# The $1/Z$ expansion of two-electron energies

## Premises and scaling

Two electrons move in the field of a fixed point nucleus of charge $Z>0$, and $Z$ is treated as a continuous parameter. The Hamiltonian is nonrelativistic and independent of spin. In atomic units, with lengths in bohr and energies in hartree ($E_\mathrm{h}$), it is

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2|. \tag{1}$$

The substitution $\mathbf r_i=\boldsymbol\rho_i/Z$ multiplies each Laplacian by $Z^2$ and each inverse distance by $Z$. The kinetic and nuclear terms thus acquire the factor $Z^2$, and the repulsion acquires the factor $Z$. With $\lambda=1/Z$,

$$\frac{H}{Z^2}=h(\lambda)=H_0+\lambda V,\qquad H_0=\sum_{i=1}^2\left(-\tfrac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad V=\frac1{\rho_{12}}. \tag{2}$$

Neither $H_0$ nor $V$ contains $Z$. An eigenvalue $\varepsilon(\lambda)$ of $h$ therefore gives a level of the whole isoelectronic sequence through $E(Z)=Z^2\varepsilon(1/Z)$.

The operator $h$ commutes with the total orbital angular momentum, with inversion and with exchange of the two positions. We call the space of spatial functions with fixed $L$, $M_L$, parity and exchange symmetry a *sector*, and solve the eigenvalue problem in each sector separately. By the Pauli principle, symmetric spatial functions belong to spin singlets and antisymmetric ones to triplets.

## Zeroth order

$H_0$ is the sum of two hydrogen Hamiltonians, each with levels $-1/(2n^2)$ and a continuum starting at zero. Its own continuum starts at $-1/2$, where one electron is in $1s$ and the other is free. Two excited electrons have an energy of at least $-1/4$, so the isolated levels are those of the configurations $1s\,nl$:

$$E_0=-\frac12-\frac1{2n^2}. \tag{3}$$

Write the orbitals as $u_{nl}(\rho)Y_{lm}/\rho$, with normalized spherical harmonics and the normalized radial functions

$$u_{1s}=2\rho e^{-\rho},\qquad u_{2s}=\frac{\rho}{\sqrt2}\left(1-\frac\rho2\right)e^{-\rho/2},\qquad u_{2p}=\frac{\rho^2}{2\sqrt6}\,e^{-\rho/2}.$$

Let $a$ denote the $1s$ orbital. The ground state $1\,{}^1S$ has $\psi_0=a(1)a(2)$ and $E_0=-1$. The level $E_0=-5/8$ is spanned by

$$\psi_0=\frac{a(1)b(2)\pm b(1)a(2)}{\sqrt2}, \tag{4}$$

where $b$ is the $2s$ orbital or one of the three $2p$ orbitals. The upper sign gives the singlets $2\,{}^1S$ and $2\,{}^1P$, the lower sign the triplets $2\,{}^3S$ and $2\,{}^3P$. These eight functions lie in eight different sectors, so each is nondegenerate within its own sector.

## The perturbation series

Hardy's inequality, applied to electron 1 with its origin at electron 2, gives $\|V\psi\|\le2\|\nabla_1\psi\|$ in the scaled coordinates. Integration by parts and the Schwarz inequality give $\|\nabla_1\psi\|^2\le\|\psi\|\,\|\nabla_1^2\psi\|$. Hence, for any $\delta>0$,

$$\|V\psi\|\le\delta\,\|\nabla_1^2\psi\|+\delta^{-1}\|\psi\|.$$

The nuclear attractions obey the same estimate. By the Kato–Rellich theorem, $h(\lambda)$ is then self-adjoint for real $\lambda$ on a domain independent of $\lambda$. Under these conditions Kato's analytic perturbation theory makes each isolated nondegenerate eigenvalue of a sector, and its eigenfunction, analytic in $\lambda$. The series $\varepsilon=\sum_k\lambda^kE_k$ and $\psi=\sum_k\lambda^k\psi_k$ thus have a nonzero radius of convergence, and for sufficiently large $Z$

$$E(Z)=Z^2E_0+ZE_1+E_2+\frac{E_3}{Z}+\cdots. \tag{5}$$

Choose $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. The terms of order $\lambda$ and $\lambda^2$ in $h\psi=\varepsilon\psi$ are

$$(H_0-E_0)\psi_1=(E_1-V)\psi_0,\qquad (H_0-E_0)\psi_2=(E_1-V)\psi_1+E_2\psi_0. \tag{6}$$

Projection on $\psi_0$ removes both left sides and leaves

$$E_1=\langle\psi_0|V|\psi_0\rangle,\qquad E_2=\langle\psi_0|V|\psi_1\rangle=-\langle\psi_1|H_0-E_0|\psi_1\rangle. \tag{7}$$

The last form follows by projecting the first of Eqs. (6) on $\psi_1$.

## First-order coefficients

For the ground state, Eq. (7) gives $E_1=J_{1s}$. For the functions (4) it gives $E_1=J_b\pm K_b$, with the direct and exchange integrals

$$J_b=\iint\frac{a(1)^2\,|b(2)|^2}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2,\qquad K_b=\iint\frac{a(1)b^*(1)\,a(2)b(2)}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2.$$

Both reduce to radial integrals through the multipole expansion

$$\frac1{\rho_{12}}=\sum_{k=0}^\infty\frac{4\pi}{2k+1}\frac{\rho_<^k}{\rho_>^{k+1}}\sum_{q=-k}^kY_{kq}(\Omega_1)Y_{kq}^*(\Omega_2), \tag{8}$$

where $\rho_<$ and $\rho_>$ are the smaller and the larger radius. The radial integrals follow from $\int_0^\infty\rho^pe^{-\beta\rho}d\rho=p!/\beta^{p+1}$.

**Direct integrals.** The spherical density $a^2$ selects $k=0$ and produces the potential

$$U(\rho)=\frac1\rho\int_0^\rho u_{1s}^2\,ds+\int_\rho^\infty\frac{u_{1s}^2}{s}\,ds=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho}.$$

Then $J_b=\int_0^\infty u_b^2\,U\,d\rho$. The first term of $U$ contributes the hydrogenic mean value $\langle1/\rho\rangle=1/n^2$, so that

$$J_{1s}=1-4\int_0^\infty(\rho+\rho^2)e^{-4\rho}d\rho=1-\frac38=\frac58,$$

$$J_{2s}=\frac14-\frac12\int_0^\infty\left(\rho-\frac34\rho^3+\frac14\rho^4\right)e^{-3\rho}d\rho=\frac14-\frac{13}{324}=\frac{17}{81},$$

$$J_{2p}=\frac14-\frac1{24}\int_0^\infty(\rho^3+\rho^4)e^{-3\rho}d\rho=\frac14-\frac7{972}=\frac{59}{243}.$$

**Exchange integrals.** The product $ab$ has the angular factor $Y_{lm}/\sqrt{4\pi}$. Orthonormality selects $k=l$, $q=m$ in Eq. (8) and leaves the factor $1/(2l+1)$, independent of $m$. The radial integrand is symmetric in the two radii, so the integral is twice that over $\rho_2>\rho_1$. With $f_b=u_{1s}u_b$,

$$K_b=\frac2{2l+1}\int_0^\infty\rho^lf_b(\rho)\,T_b(\rho)\,d\rho,\qquad T_b(\rho)=\int_\rho^\infty\frac{f_b(s)}{s^{l+1}}\,ds. \tag{9}$$

Integration by parts gives the inner integrals:

$$f_{2s}=\sqrt2\,\rho^2\left(1-\frac\rho2\right)e^{-3\rho/2},\qquad T_{2s}=\frac{\sqrt2}{27}\,(4+6\rho-9\rho^2)\,e^{-3\rho/2},$$

$$f_{2p}=\frac{\rho^3}{\sqrt6}\,e^{-3\rho/2},\qquad T_{2p}=\frac{2}{9\sqrt6}\,(2+3\rho)\,e^{-3\rho/2}.$$

Inserting these in Eq. (9) yields

$$K_{2s}=\frac4{27}\int_0^\infty\left(4\rho^2+4\rho^3-12\rho^4+\frac92\rho^5\right)e^{-3\rho}d\rho=\frac{16}{729},$$

$$K_{2p}=\frac2{81}\int_0^\infty(2\rho^4+3\rho^5)\,e^{-3\rho}d\rho=\frac{112}{3^8}.$$

The first two coefficients of Eq. (5) are therefore as follows.

| State | $E_0$ | Integrals | $E_1$ | $E_1$, decimal |
|---|---|---|---|---|
| $1\,{}^1S$ | $-1$ | $J_{1s}$ | $5/8$ | 0.62500 |
| $2\,{}^3S$ | $-5/8$ | $J_{2s}-K_{2s}$ | $137/729$ | 0.18793 |
| $2\,{}^1S$ | $-5/8$ | $J_{2s}+K_{2s}$ | $169/729$ | 0.23182 |
| $2\,{}^3P$ | $-5/8$ | $J_{2p}-K_{2p}$ | $1481/3^8$ | 0.22573 |
| $2\,{}^1P$ | $-5/8$ | $J_{2p}+K_{2p}$ | $1705/3^8$ | 0.25987 |

The four $n=2$ terms share $E_0$, so for sufficiently large $Z$ their energies rise in the order of $E_1$: $2\,{}^3S$, $2\,{}^3P$, $2\,{}^1S$, $2\,{}^1P$.

## Concavity and slope

By the variational principle, the bottom of the spectrum in a sector is

$$\varepsilon_{\min}(\lambda)=\inf_\phi\left[\langle\phi|H_0|\phi\rangle+\lambda\langle\phi|V|\phi\rangle\right], \tag{10}$$

where $\phi$ runs over the normalized functions of that sector with finite kinetic energy. This set does not depend on $\lambda$. For $\lambda\ge0$ the Hunziker–van Winter–Zhislin theorem places the onset of the continuum of $h$ at $-1/2$, so an infimum below $-1/2$ is the energy of a bound state. The states $1\,{}^1S$, $2\,{}^3S$, $2\,{}^3P$ and $2\,{}^1P$ are the lowest of their sectors and are described by Eq. (10).

Take $\lambda=t\lambda_1+(1-t)\lambda_2$ with $0\le t\le1$. Since $h$ is linear in $\lambda$, every trial function satisfies

$$\langle h(\lambda)\rangle_\phi=t\langle h(\lambda_1)\rangle_\phi+(1-t)\langle h(\lambda_2)\rangle_\phi\ge t\,\varepsilon_{\min}(\lambda_1)+(1-t)\,\varepsilon_{\min}(\lambda_2).$$

The right side is independent of $\phi$. Taking the infimum on the left gives

$$\varepsilon_{\min}\big(t\lambda_1+(1-t)\lambda_2\big)\ge t\,\varepsilon_{\min}(\lambda_1)+(1-t)\,\varepsilon_{\min}(\lambda_2). \tag{11}$$

Thus **the lowest $E/Z^2$ of each sector is a concave function of $1/Z$**. The proof makes no use of the convergence of Eq. (5).

For the slope, let $\psi_\lambda$ be the normalized eigenfunction of any isolated level that is nondegenerate in its sector, and differentiate $\varepsilon=\langle\psi_\lambda|h|\psi_\lambda\rangle$. The terms containing $d\psi_\lambda/d\lambda$ add up to $\varepsilon\,d\langle\psi_\lambda|\psi_\lambda\rangle/d\lambda=0$. What remains is the Hellmann–Feynman relation

$$\frac{d\varepsilon}{d\lambda}=\left\langle\frac1{\rho_{12}}\right\rangle=\frac1Z\left\langle\frac1{r_{12}}\right\rangle>0. \tag{12}$$

The slope is the mean repulsion in scaled units, and at $\lambda=0$ it equals $E_1$. A concave function has a nonincreasing slope. For the lowest level of a sector, $\langle1/r_{12}\rangle/Z$ is therefore nondecreasing in $Z$ and tends to $E_1$ as $Z\to\infty$.

Two choices of trial function bound such a lowest level. Using $\psi_0$ in Eq. (10) at coupling $\lambda$ gives $\varepsilon_{\min}\le E_0+\lambda E_1$, so the curve lies on or below its tangent at the origin. Using $\psi_\lambda$ at zero coupling gives $E_0\le\varepsilon_{\min}-\lambda\langle1/\rho_{12}\rangle$. Multiplication by $Z^2$ yields, for every $Z$ at which the level is bound,

$$Z^2E_0<Z^2E_0+\left\langle\frac1{r_{12}}\right\rangle\le E\le Z^2E_0+ZE_1. \tag{13}$$

The curvature at the origin is $2E_2$. For the lowest level, $H_0-E_0$ is positive on the functions of the sector orthogonal to $\psi_0$. Moreover $\psi_1\ne0$ by Eq. (6), because $V\psi_0$ is not a multiple of $\psi_0$. Equation (7) then gives $E_2<0$.

The state $2\,{}^1S$ is the second level of the sector that contains $1\,{}^1S$, so Eqs. (11) and (13) are not established for it. Linearity in $\lambda$ does not by itself make a second eigenvalue concave: the matrix $\begin{pmatrix}0&\lambda\\ \lambda&1\end{pmatrix}$ has the upper eigenvalue $\tfrac12\big(1+\sqrt{1+4\lambda^2}\big)$, whose second derivative $2(1+4\lambda^2)^{-3/2}$ is positive.

## The $2\,{}^3S$–$2\,{}^1S$ splitting in C⁴⁺

In the difference of the two $1s2s$ energies, $Z^2E_0$ and $ZJ_{2s}$ cancel. For large $Z$, Eq. (5) gives

$$\Delta=E(2\,{}^1S)-E(2\,{}^3S)=\frac{32}{729}Z+\left[E_2(2\,{}^1S)-E_2(2\,{}^3S)\right]+O(1/Z). \tag{14}$$

For C⁴⁺ the nuclear charge is $Z$ = 6. The common zeroth-order energy is -22.5 $E_\mathrm{h}$, the direct term is $ZJ_{2s}$ = 1.2593 $E_\mathrm{h}$, and the exchange term is $ZK_{2s}$ = 0.1317 $E_\mathrm{h}$. Through first order the triplet lies at -21.3724 $E_\mathrm{h}$ and the singlet at -21.1091 $E_\mathrm{h}$.

The triplet value is a variational upper bound and lies below the C⁵⁺ threshold $-Z^2/2$ = -18.0 $E_\mathrm{h}$. The $2\,{}^3S$ state of Hamiltonian (1) is therefore bound, and by Eq. (13) its ionization energy lies between 91.8 eV and 122 eV. Equation (13) supplies no such bracket for the singlet, and hence none for $\Delta$.

The relative gap between the two bounds on the triplet's ionization energy closes as $Z$ grows along the isoelectronic sequence. The figure shows the upper bound $(Z^2/8)\,E_\mathrm{h}$ and the lower bound $(Z^2/8-ZE_1)\,E_\mathrm{h}$, with $E_1=J_{2s}-K_{2s}$, in eV on logarithmic axes. Their difference is the fraction $8E_1/Z$ of the upper bound, which is 25% at the marked charge $Z$ = 6 of C⁴⁺.

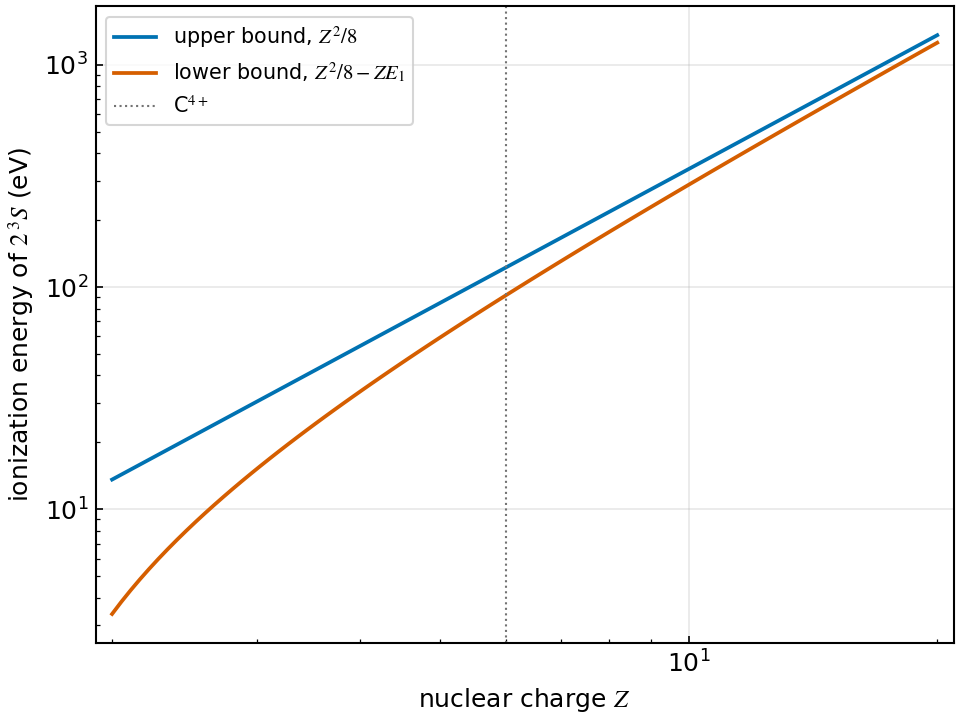

Truncating Eq. (14) after its leading term, which drops the $Z$-independent bracket and all higher orders, gives the first-order splitting

$$\Delta^{(1)}=2ZK_{2s}=\frac{64}{243}\,E_\mathrm{h}.$$

This is 0.2634 $E_\mathrm{h}$, or 7.17 eV, with the triplet below the singlet.